Dear colleague,

A Kohn–Sham calculation with one doubly occupied orbital in a local scalar potential cannot give you a rotational velocity field away from nodes, even if it reproduces the density. I derive here the current it misses, follow that current through the limits of each parameter, and put numbers on it for a model of H⁻ in a superposition of singlet S and P states.

## What one orbital can carry

Take nonrelativistic electrons of mass $m$, a fixed nucleus and no vector potential. Let $n$ be the number density and $\mathbf j$ the particle current density. Suppose that one doubly occupied orbital, moving in a real local potential, reproduces $n(\mathbf r,t)$. Written as $\psi=\sqrt{n/2}\,e^{im\alpha/\hbar}$, it carries the current

$$\mathbf j_s=\frac{2\hbar}{m}\,\mathrm{Im}(\psi^*\nabla\psi)=n\nabla\alpha .$$

Hence $\nabla\times(\mathbf j_s/n)=0$ away from nodes. An interacting state whose vorticity $\boldsymbol\omega=\nabla\times(\mathbf j/n)$ is nonzero therefore has $\mathbf j\ne\mathbf j_s$.

Both systems obey the continuity equation with the same $\partial_t n$, so

$$\nabla\cdot(n\nabla\alpha)=\nabla\cdot\mathbf j,\qquad \mathbf j_{xc}\equiv\mathbf j-\mathbf j_s,\qquad \nabla\cdot\mathbf j_{xc}=0. \tag{1}$$

I assume that $n>0$ everywhere and that surface terms at infinity vanish. The difference $\chi$ of two solutions then satisfies $\int n|\nabla\chi|^2d^3r=0$, so (1) fixes $\alpha$ up to a constant, and with it $\mathbf j_{xc}$. If $\boldsymbol\omega$ vanishes everywhere, $\mathbf j/n$ is itself a gradient and $\mathbf j_{xc}=0$.

Integration by parts gives $\int\mathbf j_{xc}\cdot\nabla\alpha\,d^3r=0$, which splits the flow energy:

$$\frac m2\int\frac{j^2}{n}\,d^3r=\frac m2\int\frac{j_s^2}{n}\,d^3r+\frac m2\int\frac{j_{xc}^2}{n}\,d^3r .$$

I call the last term's share of the total $F$. It lies between 0 and 1 and measures what the orbital misses.

## The state and its dimensions

Introduce an inverse length $\kappa$, the polar angle $\theta$, and

$$x=\kappa r,\quad \zeta=x\cos\theta,\quad s=\sqrt{\kappa^3/\pi}\;e^{-x},\quad \tau=\frac{3-2x}{\sqrt3}.$$

Averages are $\langle f\rangle=\int s^2f\,d^3r$, so that $\langle x^k\rangle=(k+2)!/2^{k+1}$. Under this average $1$, $\tau$ and $\zeta$ are orthonormal. My assumed model for the spatial part of the singlet is

$$\Psi=\frac{s(r_1)s(r_2)}{\sqrt D}\Big[1-c\,\tau_1\tau_2+\epsilon e^{i\delta}(\zeta_1+\zeta_2)\Big],$$

with $c\ge0$, $\epsilon>0$, $\eta=c^2$ and $D=1+\eta+2\epsilon^2$. The first two terms form an S state with radial correlation of strength $c$. The last is a P state of weight $2\epsilon^2/D$ and relative phase $\delta$. Read $\Psi$ as a prepared wave packet: every result below refers to the instant of preparation, and neither part has to be an eigenstate.

Integrating over one electron, with $h=\tau^2$, gives

$$n=\frac{2s^2}{D}\,Q,\qquad \mathbf j=\frac{2s^2}{D}\,v_0\,\epsilon\sin\delta\;\hat{\mathbf z},$$

$$Q=|1+\epsilon e^{i\delta}\zeta|^2+\epsilon^2+\eta h>0 .$$

From $\hbar$, $m$ and $\kappa$ one can form one velocity, $v_0=\hbar\kappa/m$, and one rate, $\omega_0=\hbar\kappa^2/m$. The density scales as $\kappa^3$, the currents as $\kappa^3v_0$, and $\alpha$ as $\hbar/m$. No dimensionless combination of the three exists, so $F$ is a function of $\epsilon$, $\eta$ and $\delta$, independent of the size of the ion.

## Vorticity in each limit

The velocity $v_0\epsilon\sin\delta\,\hat{\mathbf z}/Q$ is parallel to the axis. Its curl points along the azimuthal unit vector $\hat{\boldsymbol\varphi}$ and equals minus its derivative with respect to distance from the axis, at fixed $\zeta$:

$$\boldsymbol\omega=\omega_0\,\frac{4\epsilon\eta\sin\delta\,(2x-3)\sin\theta}{3Q^2}\,\hat{\boldsymbol\varphi}. \tag{2}$$

It reverses on the sphere $x=3/2$. In the equatorial plane $Q$ is independent of $\delta$, so the vorticity there follows $\sin\delta$: it vanishes linearly at $\delta=0$ and $\pi$ and is largest at $\delta=\pi/2$. I take $\delta=\pi/2$ from here on and write $p=1+\epsilon^2$ and $q=1+\eta h$, so that $Q=q+\epsilon^2(1+\zeta^2)$.

At $\eta=0$ the vorticity vanishes for every $\epsilon$, and (1) is solved by

$$\alpha=\frac{\hbar}{m\sqrt p}\arctan\frac{\epsilon\zeta}{\sqrt p},\qquad \mathbf j_{xc}=0 .$$

In this model, then, a missing current needs both the P admixture and the radial correlation.

For $\eta>0$, put $y=x-3/2$, so that $h=4y^2/3$. In the equatorial plane (2) becomes

$$\Omega\equiv\frac{\omega_\varphi}{\omega_0}=\frac{8\epsilon\eta y}{3\,(1+\epsilon^2+\eta h)^2}.$$

**Mixing amplitude.** Expanding the denominator gives

$$\Omega\simeq\frac{8\eta y\epsilon}{3q^2}\Big(1-\frac{2\epsilon^2}{q}\Big)\quad(\epsilon^2\ll q),\qquad \Omega\simeq\frac{8\eta y}{3\epsilon^3}\Big(1-\frac{2q}{\epsilon^2}\Big)\quad(\epsilon^2\gg q).$$

The magnitude peaks at $\epsilon^2=q/3$. If you increase the P admixture beyond that, the vorticity at the point falls.

**Correlation and distance.** Both enter the denominator through $\eta h$:

$$\Omega\simeq\frac{8\epsilon\eta y}{3p^2}\Big(1-\frac{8\eta y^2}{3p}\Big)\quad(\eta h\ll p),\qquad \Omega\simeq\frac{3\epsilon}{2\eta y^3}\Big(1-\frac{3p}{2\eta y^2}\Big)\quad(\eta h\gg p).$$

At a fixed point the magnitude peaks at $\eta=p/h$. At fixed $\eta$ the outer lobe, $y>0$, peaks at

$$y_*=\frac12\sqrt{\frac p\eta},\qquad \Omega_*=\frac{3\,\epsilon\,c}{4\,p^{3/2}}. \tag{3}$$

The weak-correlation limit is thus not uniform in space. At a fixed point the vorticity vanishes as $\eta$, while its peak vanishes as $\sqrt\eta$ and moves outward into the exponential tail of the density. As a function of $\epsilon$, the peak is highest at $\epsilon^2=1/2$, where $\Omega_*=c/(2\sqrt3)$.

Eliminating $c$ from (3) puts all the peaks on the line $\Omega_*=3\epsilon/(8py_*)$, which the figure shows with the outer lobe of the equatorial vorticity for four values of $\eta$, at $\delta=\pi/2$ and an assumed $\epsilon$ = 0.1. Each profile rises as $y$, peaks on that line and then falls as $y^{-3}$. As the correlation weakens, the vorticity at small $y$ drops in proportion to $\eta$, while the peak slides outward along the line and drops only as $\sqrt\eta$.

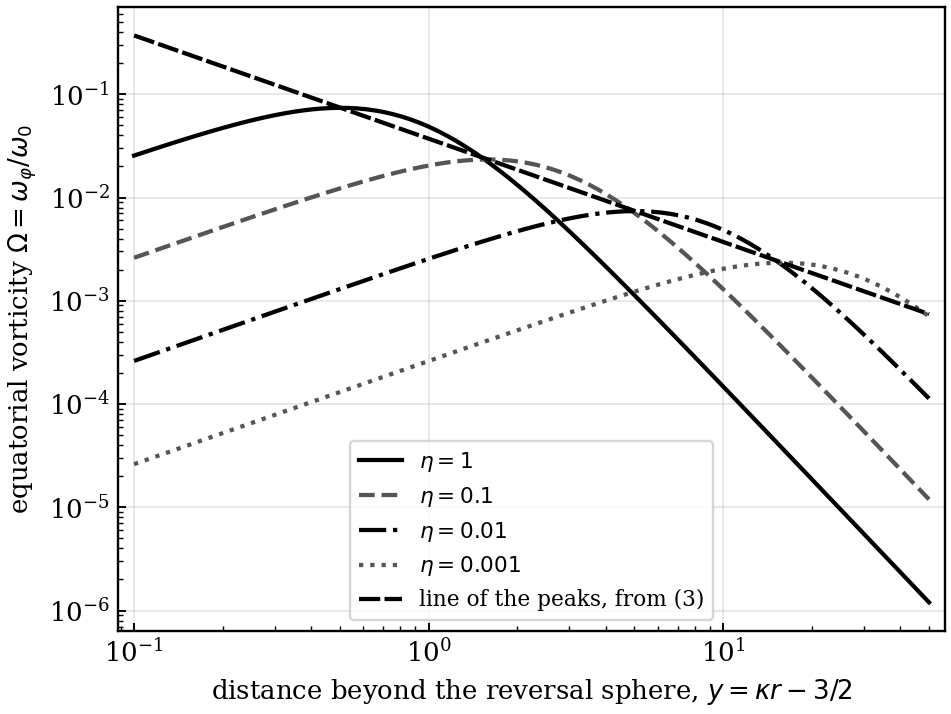

## The missing current in each limit

Put $\alpha=(\hbar/m)\epsilon\beta$ and take gradients with respect to $\kappa\mathbf r$. Equation (1) becomes

$$\nabla\cdot(s^2Q\nabla\beta)=\partial_\zeta s^2,\qquad \mathbf j_{xc}=\frac{2v_0\epsilon}{D}\,s^2\,\mathbf W_{xc},\qquad \mathbf W_{xc}=\hat{\mathbf z}-Q\nabla\beta .$$

With $K=\langle1/Q\rangle$ and $K_s=\langle Q|\nabla\beta|^2\rangle$, the flow energy is $mv_0^2\epsilon^2K/D$ and $F=1-K_s/K$.

For any trial function $\tilde\beta$, and any field $\mathbf W$ with $\nabla\cdot(s^2\mathbf W)=0$,

$$K-K_s\le\Big\langle\frac{|\hat{\mathbf z}-Q\nabla\tilde\beta|^2}{Q}\Big\rangle,\qquad K_s\le\Big\langle\frac{|\hat{\mathbf z}-\mathbf W|^2}{Q}\Big\rangle. \tag{4}$$

The cross terms vanish on integration by parts, so the right sides exceed the left by $\langle Q|\nabla(\tilde\beta-\beta)|^2\rangle$ and $\langle|\mathbf W-\mathbf W_{xc}|^2/Q\rangle$ respectively. Multiplying $\mathbf W$ by the best constant turns the second inequality into

$$K-K_s\ge\frac{\langle W_z/Q\rangle^2}{\langle|\mathbf W|^2/Q\rangle}. \tag{5}$$

Any polynomial $u(x)$ supplies an admissible field,

$$\mathbf W=u\cos\theta\,\hat{\mathbf r}-\Big[(1-x)u+\tfrac12xu'\Big]\sin\theta\,\hat{\boldsymbol\theta}. \tag{6}$$

**Large admixture.** Choose $\nabla\tilde\beta=\hat{\mathbf z}/(p+\epsilon^2\zeta^2)$, the solution for $\eta=0$. Since $Q\ge p$ and $\langle h^2\rangle=5$, the first bound in (4) gives $K-K_s\le5\eta^2/p^3$. Jensen's inequality gives $K\ge1/\langle Q\rangle=1/D$. Hence

$$F\le\frac{5\eta^2D}{(1+\epsilon^2)^3}$$

for all $\epsilon$ and $\eta$. At large $\epsilon$ this bound falls as $10\eta^2/\epsilon^4$.

**Small admixture.** As $\epsilon\to0$, $Q\to q$, and $\beta=A(x)\cos\theta$ separates the equation:

$$q\,LA+\eta h'A'=-2,\qquad LA=A''+\Big(\frac2x-2\Big)A'-\frac{2A}{x^2}.$$

The amplitude has dropped out. Thus $\mathbf j_{xc}$ is of first order in $\epsilon$, like $\mathbf j$ itself, and a weaker excitation does not remove the relative discrepancy. The next two regimes are taken within this limit.

**Weak correlation.** Put $A=x+\eta A_1+\dots$, which requires $LA_1=2h-h'$. Using $Lx=-2$, $Lx^2=4-4x$ and $Lx^3=10x-6x^2$, one finds

$$A_1=-\tfrac19\,(17x-14x^2+4x^3).$$

Then $\mathbf W_{xc}=\eta\mathbf W_1+\dots$, with

$$\mathbf W_1=\tfrac29\Big[(4x-5)\cos\theta\,\hat{\mathbf r}+(4x^2-11x+5)\sin\theta\,\hat{\boldsymbol\theta}\Big].$$

This has the form (6). It describes two counter-rotating rings, separated by the sphere $x=5/4$ and centred in the equatorial plane at $x=(11\pm\sqrt{41})/8$. At the nucleus $\mathbf j_{xc}=-\tfrac{10}{9}\eta\,\mathbf j$ to this order, so the orbital overestimates the current there.

Now insert $\tilde\beta=(x+\eta A_1)\cos\theta$ in (4) and $\mathbf W_1$ in (5). The moments give $\langle W_{1z}\rangle=0$ and $\langle|\mathbf W_1|^2\rangle=-\langle hW_{1z}\rangle=44/27$, and the two bounds agree through third order:

$$K-K_s=\tfrac{44}{27}\eta^2+\eta^3\big\langle h|\mathbf W_1|^2+2h^2W_{1z}\big\rangle+O(\eta^4).$$

Dividing by $K=1-\eta+O(\eta^2)$ yields

$$F=\tfrac{44}{27}\eta^2\big[1-\gamma\eta+O(\eta^2)\big],\qquad \gamma=-1-\tfrac{27}{44}\big\langle h|\mathbf W_1|^2+2h^2W_{1z}\big\rangle. \tag{7}$$

The coefficient is $\gamma$ = 18.8. The correction equals the leading term at $\eta=1/\gamma$ = 0.0532, which marks the crossover out of the quadratic regime.

**Strong correlation.** The factor $1/q$ is a Lorentzian in $y$ of half-width $\sqrt3/(2\sqrt\eta)$. It becomes narrower than the decay length $1/2$ of $s^2$ at $\eta=3$. For $\eta\to\infty$, multiply its area by the radial weight $4x^2e^{-2x}$ at $x=3/2$:

$$K\simeq\frac{C}{\sqrt\eta},\qquad C=\frac{9\sqrt3\,\pi}{2e^3}.$$

The best $\tilde\beta$ proportional to $\zeta$ gives $K_s\ge1/(1+\eta)$. The choice $u=2x-2$ in (6) gives

$$\hat{\mathbf z}-\mathbf W=(3-2x)\big[\cos\theta\,\hat{\mathbf r}-(1-x)\sin\theta\,\hat{\boldsymbol\theta}\big],$$

and with $q>\eta h$ the second bound in (4) gives $K_s\le3/\eta$. Therefore $F\to1$, with a deficit of order $\eta^{-1/2}$: asymptotically $\sqrt\eta\,(1-F)$ lies between $1/C$ = 0.820 and $3/C$ = 2.46. The flow energy collects in a thin shell, and the orbital carries a vanishing share of it.

## Scaling with nuclear charge

To fix $\kappa$ and $c$, take the Coulomb Hamiltonian for nuclear charge $Z$ in the two normalized S functions $s(r_1)s(r_2)$ and $s(r_1)s(r_2)\tau_1\tau_2$. For spherical functions $1/r_{12}$ averages to $1/\max(r_1,r_2)$. In hartree atomic units the matrix is

$$H=\begin{pmatrix}\kappa^2-2Z\kappa+\frac58\kappa&\frac18\kappa\\[2pt]\frac18\kappa&\frac73\kappa^2-2Z\kappa+\frac7{16}\kappa\end{pmatrix}.$$

I choose $\kappa=Z-5/16$, which minimizes $H_{11}$, and take the lower eigenvector $(1,-c)$. Its energy is $H_{11}-cH_{12}$, and

$$c=\sqrt{1+d^2}-d,\qquad d=\frac{H_{22}-H_{11}}{2H_{12}}=\frac{64Z-29}{12}.$$

For large $Z$,

$$c\simeq\frac{3}{32Z}\Big(1+\frac{29}{64Z}\Big).$$

By (7), $F$ falls as $Z^{-4}$. By (3), the peak vorticity is proportional to $c\kappa^2$ and grows as $Z$. A large vorticity in laboratory units is therefore compatible with a small missing share.

If $Z$ is lowered continuously, the crossover $\gamma\eta=1$ is reached at $Z$ = 0.838, and $\eta=1$ at $Z=29/64$. Every integer charge lies on the weak-correlation side of both.

## Numbers for H⁻

Set $Z$ = 1 and assume $\epsilon$ = 0.1. Then $c=1/6$ and $\eta$ = 0.0278. The S part has the energy −0.487 hartree, above the $-1/2$ hartree of a hydrogen atom and a free electron at rest. The following values belong to this model wave packet.

| Quantity | Value |
|---|---|
| Length $1/\kappa$ | 0.770 Å |
| Velocity $v_0$ | 1.50 × 10⁶ m/s |
| Rate $\omega_0$ | 1.95 × 10¹⁶ s⁻¹ |
| Weight of the P state | 1.91 % |
| Largest flow speed, $v_0\epsilon/p$ | 1.49 × 10⁵ m/s |
| Radius of the outer equatorial vorticity peak | 3.48 Å |
| Vorticity at that peak | 2.41 × 10¹⁴ s⁻¹ |
| Density there, relative to the nucleus | 1.48 × 10⁻⁴ |
| Ring centres of $\mathbf W_1$ | 0.442 Å and 1.67 Å |

Here $\gamma\eta$ = 0.522. For $\epsilon\to0$, the first term of (7) gives $F$ = 0.00126, and the first two give 6.00 × 10⁻⁴. To narrow this down, use the bounds at the actual $\eta$. Minimizing the first bound in (4) over $\tilde\beta=\cos\theta\sum_{k=1}^6a_kx^k$ gives $K_s\ge f^{\mathsf T}B^{-1}f$, where

$$f_k=\frac{k+2}{3}\langle x^{k-1}\rangle,\qquad B_{kl}=\frac{kl+2}{3}\langle q\,x^{k+l-2}\rangle .$$

Together with (5) for $\mathbf W_1$, this places $F$ between 8.69 × 10⁻⁴ and 8.71 × 10⁻⁴, inside the interval spanned by the two truncations. To order $\epsilon^2$ the flow energy is 122 meV, of which between 0.106 and 0.106 meV belongs to $\mathbf j_{xc}$.

## Which moment shows the difference

Since $\mathbf j_{xc}$ has no divergence, each Cartesian component is itself a divergence, for instance $j_{xc,z}=\nabla\cdot(z\,\mathbf j_{xc})$. Its volume integral vanishes, so the rate of change of the dipole moment is the same in both systems. At $\delta=\pi/2$ both $n$ and $\mathbf j$ are even under inversion. Then $\mathbf j_{xc}$ is even too, and its first moments vanish.

The difference appears in the second moments. For $\epsilon\to0$ and to first order in $\eta$,

$$\frac{\int r^2j_{xc,z}\,d^3r}{\int r^2j_z\,d^3r}=\eta\,\frac{\langle x^2W_{1z}\rangle}{\langle x^2\rangle}=-\frac{20}{27}\,\eta .$$

To tell the two currents apart through their moments, you need a probe sensitive to the second or a higher one. The relative difference in this second moment falls as $Z^{-2}$, whereas the missing share of the flow energy falls as $Z^{-4}$.